# Copper loss when you thin the wafers from 500 to 100 µm

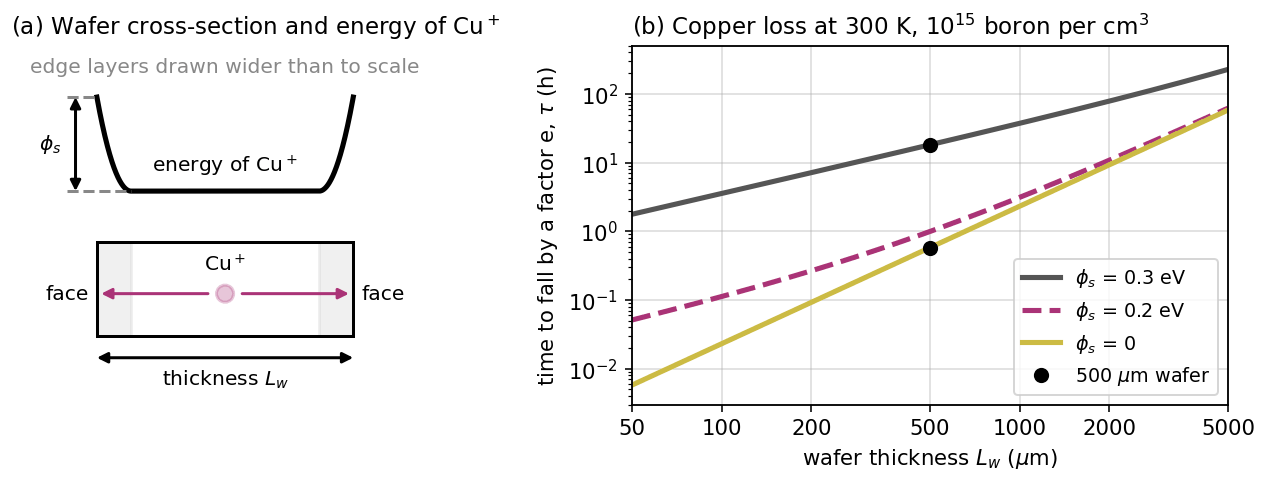

Hi Naledi,

For the 100 µm wafers, plan to measure within about 20 minutes of reaching room temperature if you can afford to lose a tenth of the copper. That assumes your surface repels Cu⁺ with an energy $\phi_s = 0.3$ eV. Here is how to get the number, so that you can redo it for other thicknesses.

Start at the upper black dot in panel (b), your present 500 µm wafer. Follow the dark grey line to the left edge: a tenth of the thickness gives a tenth of the time. So $\tau \propto L_w$, and your thinning divides the dot's value by five. You should land between 3 and 4 hours. Losing a tenth takes $0.105\,\tau$, hence the 20 minutes.

The line has this slope because the copper evens out inside the wafer much faster than it gets over the barrier at the faces. Halve the thickness and there is half as much copper to drain through the same two leaks.

With no barrier, the yellow line drops two decades over the same stretch. There the wait is for diffusion across the wafer, so $\tau \propto L_w^2$, and your thinning would cost a factor of 25.

The dashed line, $\phi_s = 0.2$ eV, obeys both laws. At the thick end it runs along the yellow line; towards thin wafers it pulls away and becomes nearly parallel to the dark grey one. The two delays roughly add, and the diffusion part shrinks faster on thinning. A surface that hardly matters on a 5 mm slab can therefore set the pace in a thin wafer.

Now try your 25 µm membranes, which are off the plot, with $\phi_s = 0.2$ eV. Read the dashed line at its left end, decide which power of $L_w$ holds there, and extrapolate. You should get about a minute and a half.

Trust the ratios more than the hours. The curves come from a diffusion model with $10^{15}$ boron atoms per cm³, faces that absorb whatever copper reaches them, and no precipitates inside. The strength of copper–boron pairing is only roughly known, and a stronger value would lengthen all the times by a common factor. The barrier is an example too, and it depends on your oxide and surface treatment.

So if you can spare two wafers, give a 500 µm and a 100 µm one the same surface treatment and compare their decay times. A ratio near 5 means the faces are in control; near 25, the interior is.

Best,
Mateo